KOHLER BOUND ON MATTHIESSEN'S RULE: InGaAs SHEET WITH POLAR PHONON AND ALLOY SCATTERING

1. Model and conventions

Sheet: one occupied subband, parabolic isotropic in-plane band of mass m, infinite walls, thickness L.
Carriers: low density, so f₀ ∝ exp(−E/k_BT), with E the in-plane kinetic energy.
Field: weak, uniform, along x. Electron charge −e, with e > 0. Mobility μ is positive.
Phonons: held in equilibrium at temperature T.
Independence: the transition rates of the two mechanisms add.

Given: T = 300 K, L = 5 nm, indium fraction y = 0.5.
Assumed model parameters:
– mass m = 0.05 free-electron masses
– alloy potential difference ΔU = 0.6 eV
– volume per cation site Ω = 0.05 nm³
– phonon energy ħω = 30 meV
– phonon rate constant P = 4 × 10¹² s⁻¹
All mobilities below are results of this model.

Alloy rate. Cation sites are occupied at random, so the potential has variance y(1−y)ΔU² per site, uncorrelated between sites. For an envelope ψ(z) that is constant across one site volume, the mean squared matrix element in a sheet of area S is

|M|² = y(1−y) ΔU² Ω ∫ψ⁴dz / S.

The lowest subband has ∫ψ⁴dz = 3/(2L). The density of final states, without spin flip, is Sm/(2πħ²). Fermi's golden rule gives

a = m y(1−y) ΔU² Ω · 3/(2Lħ³) = 1.35 × 10¹² s⁻¹.

This rate depends neither on energy nor on scattering angle.

Phonon rate. The model replaces the wavevector-dependent squared Fröhlich coupling by a constant. The two-dimensional density of final states is constant too, so

absorption: PN at every energy,
emission: P(N+1) for E > ħω, zero below,
N = 1/(exp(x₀) − 1), x₀ = ħω/k_BT = 1.16.

The total phonon rate γₚ(E) has two values:

p = PN = 1.83 × 10¹² s⁻¹ for E < ħω,
r = P(2N+1) = 7.65 × 10¹² s⁻¹ for E > ħω.

Final directions are isotropic. The part of the distribution that is odd in k therefore receives no in-scattering, and it relaxes at rate a under alloy scattering and γₚ(E) under phonon scattering. Each mechanism has a relaxation time at each energy.

Average. Put x = E/k_BT and define

⟨u⟩ = ∫₀^∞ u(x) x exp(−x) dx, with ⟨1⟩ = 1.

For a total rate γ(E), μ = (e/m)⟨1/γ⟩ (derived in section 5). The weight above the emission threshold is

s = ∫ from x₀ to ∞ of x exp(−x) dx = (1 + x₀) exp(−x₀) = 0.677.

2. Attempt — WRONG, including its answer

Step 1. Each mechanism has its own relaxation time: 1/a and 1/γₚ(E).

Step 2. Alloy scattering alone gives
μₐ = e/(ma) = 2.61 × 10⁴ cm²/(V s).

Step 3. Phonon scattering alone gives
μₚ = (e/m)[(1−s)/p + s/r] = 9340 cm²/(V s).

Step 4. Scattering rates add, and each mechanism has a relaxation time. "Hence" the inverse mobilities add exactly:
1/μ = 1/μₐ + 1/μₚ.

Wrong answer: μ = 6880 cm²/(V s).

Call this number μₘ, the Matthiessen value.

3. Symptom: the answer depends on bookkeeping

Leave every scattering event in place and change the grouping:

mechanism I: alloy scattering plus half the phonon rate, a + γₚ/2,
mechanism II: the other half, γₚ/2.

Both have relaxation times, and their sum is still a + γₚ. Step 4 should therefore apply equally well. Separately,

μ_I = (e/m)[(1−s)/(a + p/2) + s/(a + r/2)] = 9640 cm²/(V s),
μ_II = 2μₚ = 1.87 × 10⁴ cm²/(V s).

Adding their inverses gives a mobility of 6360 cm²/(V s), not 6880 cm²/(V s).

One sheet with one total rate has one mobility. A rule that gives two values for it cannot be exact.

4. Faulty line

Step 4. Rates add at each energy:

γ(E) = a + γₚ(E).

Mobility averages the inverse of this sum. Step 4 silently replaces

1/⟨1/(a + γₚ)⟩ by 1/⟨1/a⟩ + 1/⟨1/γₚ⟩.

The existence of two relaxation times does not justify this exchange. Section 5 gives the condition that does.

5. Mended derivation

5a. Collision operator

Let W(k→k′) be the transition rate. Detailed balance makes

S(k,k′) = f₀(k) W(k→k′)

symmetric in k and k′. Write f = f₀(1 + φ). The linearised collision term is −Cφ, where

(Cφ)(k) = Σ_k′ S(k,k′)[φ(k) − φ(k′)].

With ⟨u,v⟩ₖ = Σ_k u(k)v(k),

⟨φ,Cφ⟩ₖ = ½ Σ_k Σ_k′ S(k,k′)[φ(k) − φ(k′)]² ≥ 0.

So C is symmetric and non-negative. The field drives the odd functions of k, and C is taken on these. In the present model it acts there as multiplication by f₀γ, with γ > 0, so it is strictly positive.

5b. Mobility

Let X = f₀vₓ and let n = Σ_k f₀ be the number of carriers counted. The steady Boltzmann equation in a field F reads

(eF/k_BT) X = −Cφ.

The drift velocity is Σ_k f₀φvₓ/n. Solving for φ and dividing by −F gives

μ = K⟨X,C⁻¹X⟩ₖ, K = e/(n k_BT).

For C = f₀γ the bracket is Σ_k f₀vₓ²/γ. The angular mean of vₓ² is E/m and the density of states is constant, so the bracket equals n(k_BT/m)⟨1/γ⟩. This gives μ = (e/m)⟨1/γ⟩, as used above.

5c. Variational step

Let C be symmetric and strictly positive, and let φ be any trial function with ⟨φ,X⟩ₖ ≠ 0 and finite sums. The Cauchy–Schwarz inequality in the inner product ⟨u,Cv⟩ₖ gives

⟨φ,X⟩ₖ² = ⟨φ,C(C⁻¹X)⟩ₖ² ≤ ⟨φ,Cφ⟩ₖ ⟨X,C⁻¹X⟩ₖ.

Therefore

⟨φ,Cφ⟩ₖ / ⟨φ,X⟩ₖ² ≥ 1/⟨X,C⁻¹X⟩ₖ,

with equality when φ is proportional to C⁻¹X, and not otherwise.

5d. Two mechanisms

Let C = C₁ + C₂, both symmetric and strictly positive. Choose φ = C⁻¹X, the solution for the full operator. Then

1/⟨X,C⁻¹X⟩ₖ = ⟨φ,C₁φ⟩ₖ/⟨φ,X⟩ₖ² + ⟨φ,C₂φ⟩ₖ/⟨φ,X⟩ₖ².

Apply 5c to each term, with C₁ and then with C₂:

1/⟨X,C⁻¹X⟩ₖ ≥ 1/⟨X,C₁⁻¹X⟩ₖ + 1/⟨X,C₂⁻¹X⟩ₖ.

Divide by K:

1/μ ≥ 1/μ₁ + 1/μ₂. (Kohler bound)

The Matthiessen value is thus an upper bound on the mobility. It never underestimates it.

"Same carrier state" enters here: all three mobilities share f₀, X and K. Separate mobilities taken at another temperature or in another subband state do not meet this premise.

5e. When the rule is exact

Equality requires the full solution φ to be proportional to both C₁⁻¹X and C₂⁻¹X. These two must then be parallel. Conversely, if C₁u = X and C₂u = cX, then (C₁ + C₂)u = (1 + c)X, and the same u solves all three problems.

For relaxation times, parallel solutions mean that γ₁(E)/γ₂(E) is the same at all energies. Here a is constant, while γₚ jumps from p to r. The ratio changes, so the inequality is strict.

5f. Check without relaxation times

The proof does not need diagonal operators. Take two-component vectors, X = (1, 0), and

C₁ = [[2, 1], [1, 3]], C₂ = [[5, −1], [−1, 1]].

Both are symmetric and positive. The inverse brackets are 5/3 and 4, with sum 17/3. The combined operator is diagonal with entries 7 and 4, and its inverse bracket is 7. Indeed 7 > 17/3.

6. Size of the error in the sheet

6a. Correct mobility

Average the inverse of the total rate:

μ = (e/m)[(1−s)/(a+p) + s/(a+r)] = 6230 cm²/(V s).

Comparison, in cm²/(V s):

two groups, alloy | phonon (wrong): 6880
regrouped, I | II (wrong): 6360
total rate averaged (correct): 6230

The order follows from the bound. Applied to the parts of mechanism I, it gives 1/μ_I ≥ 1/μₐ + 1/(2μₚ), which places the regrouped value at or below μₘ. Applied to I and II, it places μ at or below the regrouped value.

6b. Closed form

Define

b = (1−s)r + sp, g = pr/b.

Then μₚ = e/(mg), and

μ = (e/m)(a+b)/[(a+p)(a+r)].

Subtract the separate inverse mobilities and use bg = pr:

(e/m)(1/μ − 1/μₐ − 1/μₚ) = a(b−p)(r−b)/[b(a+b)].

Since b−p = (1−s)(r−p) and r−b = s(r−p), the right-hand side is

D = a s(1−s)(r−p)²/[b(a+b)] > 0.

The relative overestimate is

ε = μₘ/μ − 1 = D/(a+g) = 10.4 %.

The factor (r−p)² shows the cause: the jump in phonon rate at the emission threshold. With r = p the error vanishes.

6c. Largest error for these phonon rates

Hold p, r and s fixed and vary the alloy rate a. Because b(p+r−b−g) = (b−p)(r−b),

ε = (p+r−b−g)/(a + pr/a + b + g).

The denominator is smallest at a = √(pr), so

ε_max = (p+r−b−g)/(2√(pr) + b + g) = 13.4 %,

reached at a = 3.74 × 10¹² s⁻¹. The error vanishes both for a → 0 and for a → ∞: in either limit one mechanism sets the mobility.

How strongly does the Matthiessen value overestimate the mobility as the alloy rate changes? The plot shows ε against a, with the phonon rates p and r and the weight s held at their values for T = 300 K and ħω = 30 meV. The error rises to a single maximum at a = √(pr) and falls towards zero on both sides; this sheet lies on the low-rate side of the maximum, with ε = 10.4 %.

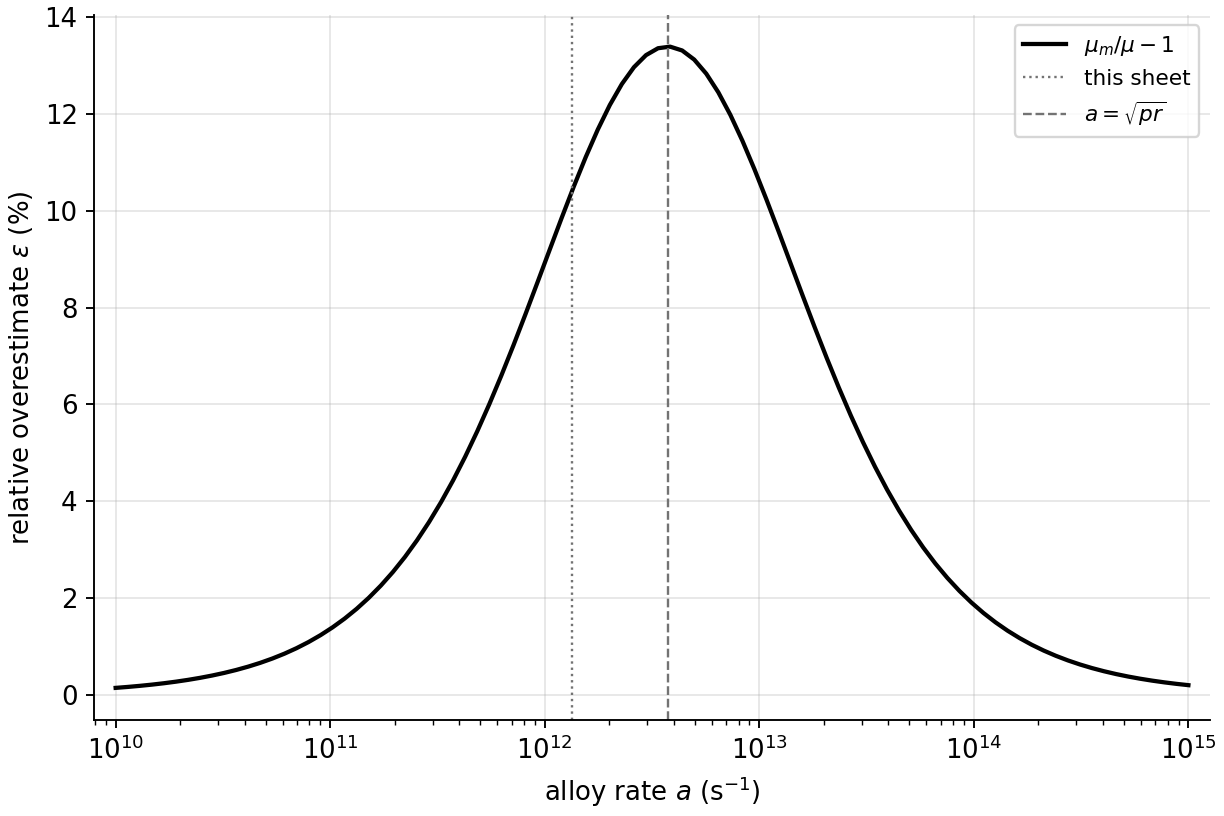

6d. Consequence for extracting alloy mobility

Suppose μ and μₚ are known and the alloy part is obtained by subtraction:

1/μ_app = 1/μ − 1/μₚ.

The Kohler bound gives 1/μ_app ≥ 1/μₐ, so the apparent alloy mobility is too low. In this sheet,

μ_app = 1.87 × 10⁴ cm²/(V s), against μₐ = 2.61 × 10⁴ cm²/(V s).

The apparent alloy rate is too high by a fraction D/a = 39.6 %. Subtraction assigns the whole excess D to alloy scattering, although D arises from averaging the two mechanisms together.

7. Result to keep

Add rates at each energy, invert, then average. For independent mechanisms with symmetric, strictly positive linearised collision operators and the same carrier state,

μ ≤ (1/μ₁ + 1/μ₂)⁻¹,

with equality when C₁⁻¹X and C₂⁻¹X are parallel, and not otherwise.